Coincident dividing surfaces in the spectral inversion of flux correlations

The assumption I examine is that both flux operators sit on the same dividing surface. It makes the spectrum non-negative, and maximum entropy inversion requires a non-negative spectrum. I separate the surfaces by a distance d, derive the first correction, and evaluate it for a free H atom at 300 K.

1. Where the assumption enters

I take one dimension, H = p²/(2m) + V(x) with real V, and the flux operator

F(s) = [p δ(x−s) + δ(x−s) p] / (2m).

With β = 1/(k_B T) and a = βħ/2, the symmetrised correlation function for surfaces s₁ and s₂ is

C(t) = Tr[ F(s₁) e^{iHt/ħ − aH/ħ} F(s₂) e^{−iHt/ħ − aH/ħ} ].

The rate convention is k Q_r = ∫₀^∞ C(t) dt, and the spectrum is S(ω) = ∫ C(t) e^{iωt} dt over all t.

In a basis of real energy eigenfunctions, p is imaginary and F is Hermitian. So F_mn(s) = i f_mn(s), with f real and antisymmetric. The trace becomes

C(t) = Σ_mn e^{−β(E_m+E_n)/2} f_mn(s₁) f_mn(s₂) cos[(E_m−E_n)t/ħ],

where sums stand for integrals in a continuous spectrum. C is real and even in t for any pair of surfaces, so S is real and even in ω. Inverting the transform and setting t = iτ gives

C(iτ) = (1/π) ∫₀^∞ S(ω) cosh(ωτ) dω,   k Q_r = S(0)/2,

for those τ at which the integral converges. Neither formula has needed s₁ = s₂.

The sign of S does need it. Each term of S carries the weight f_mn(s₁) f_mn(s₂). For s₁ = s₂ this is a square, hence S(ω) ≥ 0. For s₁ ≠ s₂ it is a product of two different real numbers, and the argument for positivity is gone.

2. The free atom with separated surfaces

Now V = 0 and d = s₁ − s₂. Plane waves normalised as e^{ikx}/√(2π) give

⟨k|F(s)|k′⟩ = [ħ(k+k′)/(4πm)] e^{−i(k−k′)s}.

I use scaled variables u = √g (k+k′) and v = √g (k−k′), with g = ħa/(4m). The separation then enters through one dimensionless number,

ε = m d²/(ħa) = 2 m k_B T d²/ħ².

Terms odd in u or v integrate to zero, which leaves

C_d(t) = (k_B T/h) (2/(πa)) ∫∫ u² e^{−u²−v²} cos(2√ε v) cos(2uvt/a) du dv,

with both integrals over the whole line. Write y = t/a. The v integral, after using the symmetry u → −u, contributes √π exp[−(uy+√ε)²]. The remaining Gaussian integral over u gives

C_d(t) = (k_B T/h) (1/a) (1+y²)^{−3/2} [1 + 2εy²/(1+y²)] exp[−ε/(1+y²)].

At ε = 0 this is (k_B T/h) a²/(t²+a²)^{3/2}.

The rate must not depend on d, and I can check this directly. With y = tan θ and q = sin θ,

∫₀^∞ C_d dt = (k_B T/h) ∫₀¹ (1+2εq²) e^{−ε(1−q²)} dq = (k_B T/h) [q e^{−ε(1−q²)}]₀¹ = k_B T/h.

So the surfaces may be moved apart without changing k Q_r. What changes is the shape of C, and with it the imaginary-time data.

3. The first correction to the spectrum

The cosine in t picks out aω = 2uv. Writing x = aω > 0 and doing the v integral with the resulting delta function, I get

S_d(ω) = 2 (k_B T/h) σ(x),
σ(x) = 2 ∫₀^∞ u cos(√ε x/u) exp[−u² − x²/(4u²)] du.

At ε = 0 the integral is a Bessel function, σ(x) = x K₁(x), so

S₀(ω) = 2 (k_B T/h) aω K₁(aω).

Since x K₁(x) → 1 as x → 0, S₀(0)/2 = k_B T/h, as required. Also |σ(x)| ≤ x K₁(x), because the cosine is bounded by one. K₁ decays as e^{−x} apart from a power of x, so the cosh representation converges for |τ| < a at every d.

Expanding the cosine to order ε and using ∫₀^∞ exp[−u² − x²/(4u²)] du/u = K₀(x),

S_d(ω) = 2 (k_B T/h) [ x K₁(x) − ε x² K₀(x) + … ],   x = aω.

The correction vanishes at ω = 0, in agreement with the invariant rate. Relative to S₀ it is −ε x K₀(x)/K₁(x). From |cos θ − 1 + θ²/2| ≤ θ⁴/24, the remainder relative to S₀ is at most ε²x²/6.

4. The same correction in the data

Setting t = iτ and z = τ/a in C_d gives the ratio

C_d(iτ)/C₀(iτ) = [1 − 2εz²/(1−z²)] exp[−ε/(1−z²)]
= 1 − ε (1+2z²)/(1−z²) + …,

with C₀(iτ) = (k_B T/h) (1/a) (1−z²)^{−3/2}. The expansion is at fixed |z| < 1. Its coefficient grows without bound as |z| → 1, so a given separation disturbs the data most strongly near the ends of the imaginary-time interval.

The unexpanded ratio also settles the question of positivity. It changes sign at

τ* = a/√(1+2ε),

and C_d(iτ) is negative for τ* < |τ| < a. The kernel cosh(ωτ) is positive, so a non-negative S cannot produce a negative C(iτ). Hence S_d is negative somewhere for every ε > 0. However small d is, data from beyond τ* contradict the positivity that the inversion imposes.

The ratio C_d(iτ)/C₀(iτ) turns negative as τ approaches a, which lies to the left on the logarithmic axis, and a smaller separation only moves the sign change closer to that end. The curves show the unexpanded ratio for a free H atom of mass 1.008 amu at 300 K, with assumed separations of 0.05 Å, 0.1 Å and 0.2 Å.

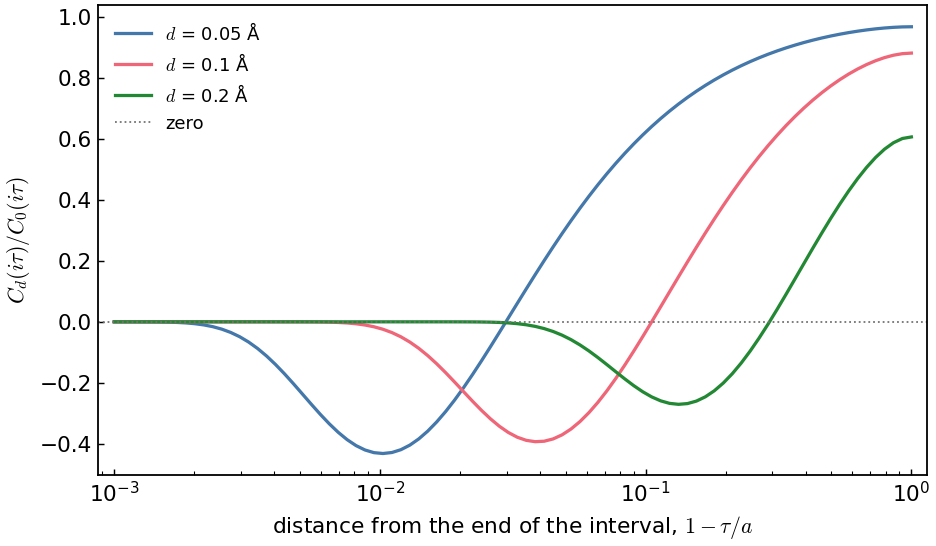

5. Why the inversion leans on positivity

To see what positivity contributes, I add to S₀ the ripple

δS(ω) = 2η (k_B T/h) e^{−x²/2} cos(nx),   x = aω.

It changes the rate by the fraction η. A Gaussian integral gives the change in the data,

δC(iτ) = η (k_B T/h) (1/a) √(2/π) e^{(z²−n²)/2} cos(nz).

Since C₀(iτ) ≥ (k_B T/h)/a, the relative change in the data is at most |η| √(2/π) e^{(1−n²)/2} throughout |τ| < a. For n = 5 this is 4.90 × 10⁻⁶ |η|. The ratio of rate error to data error therefore grows at least as fast as e^{(n²−1)/2}, and the inversion is exponentially ill-conditioned.

The linear data equations put no bound on η that survives large n at fixed data error. Positivity does put one on this ripple. At x = 0 it demands η ≥ −1. At x = π/n, where the cosine is −1, it demands η ≤ x K₁(x) e^{x²/2}, which is 0.936 for n = 5. Positivity is thus a working constraint in the inversion, and a false one if the surfaces differ.

6. Size for the H atom

The inputs are T = 300 K, m = 1.008 amu and an assumed separation d = 0.05 Å. They give

a = 12.7 fs,
ε = 0.0312,
τ* = 12.4 fs = 0.970 a.

Relative change of the imaginary-time data, in percent:

τ/a | first order | full ratio
0 | −3.12 | −3.07
1/2 | −6.23 | −6.06
4/5 | −19.7 | −18.5

Relative change of the spectrum, in percent:

aω | first order | full integral
0 | 0 | 0
1 | −2.18 | −2.16
3 | −8.09 | −7.95

These are results for the model separation. Because ε ∝ m T d², doubling d multiplies the first-order entries by four.

7. What it does to a maximum entropy rate

The smallest inversion I can solve by hand has one datum, C(0), and the default model D(ω) = S₀(ω). I maximise

E[S] = ∫₀^∞ [S − D − S ln(S/D)] dω

subject to (1/π) ∫₀^∞ S dω = C(0). The functional derivative of E is −ln(S/D), and the constraint contributes a constant multiplier. So S/D is independent of ω. E is concave and the constraint is linear, so this stationary point is the maximum.

If the datum comes from coincident surfaces, the constant is 1 and the inversion returns k Q_r = k_B T/h. If it comes from separated surfaces but is treated as coincident, the constant is C_d(0)/C₀(0) = e^{−ε}, and

k_inferred = k e^{−ε} = k (1 − ε + …).

The true rate has not moved. The error arises because the inversion reads a change of shape as a change of height.

For the free atom Q_r is the partition function per unit length, √(m k_B T/(2πħ²)), so k is the one-way thermal velocity √(k_B T/(2πm)). At 300 K it is 628 m/s. The one-datum inversion with the assumed separation returns 608 m/s, an error of −3.07 percent.

8. Removing the first correction

The expansion of C_d(iτ) at fixed |τ| < a runs in powers of d². If I have data at separations d and 2d, the combination

C_R(iτ) = [4 C_d(iτ) − C_2d(iτ)]/3

cancels the term of order ε at each such τ. At τ = 0 the ratio to the coincident value is

C_R(0)/C₀(0) = (4e^{−ε} − e^{−4ε})/3 = 1 − 2ε² + ….

Used as the single datum above, C_R(0) changes the inferred rate by −0.185 percent, in place of −3.07 percent for C_d(0). The shift linear in ε has gone, and what remains starts at order d⁴.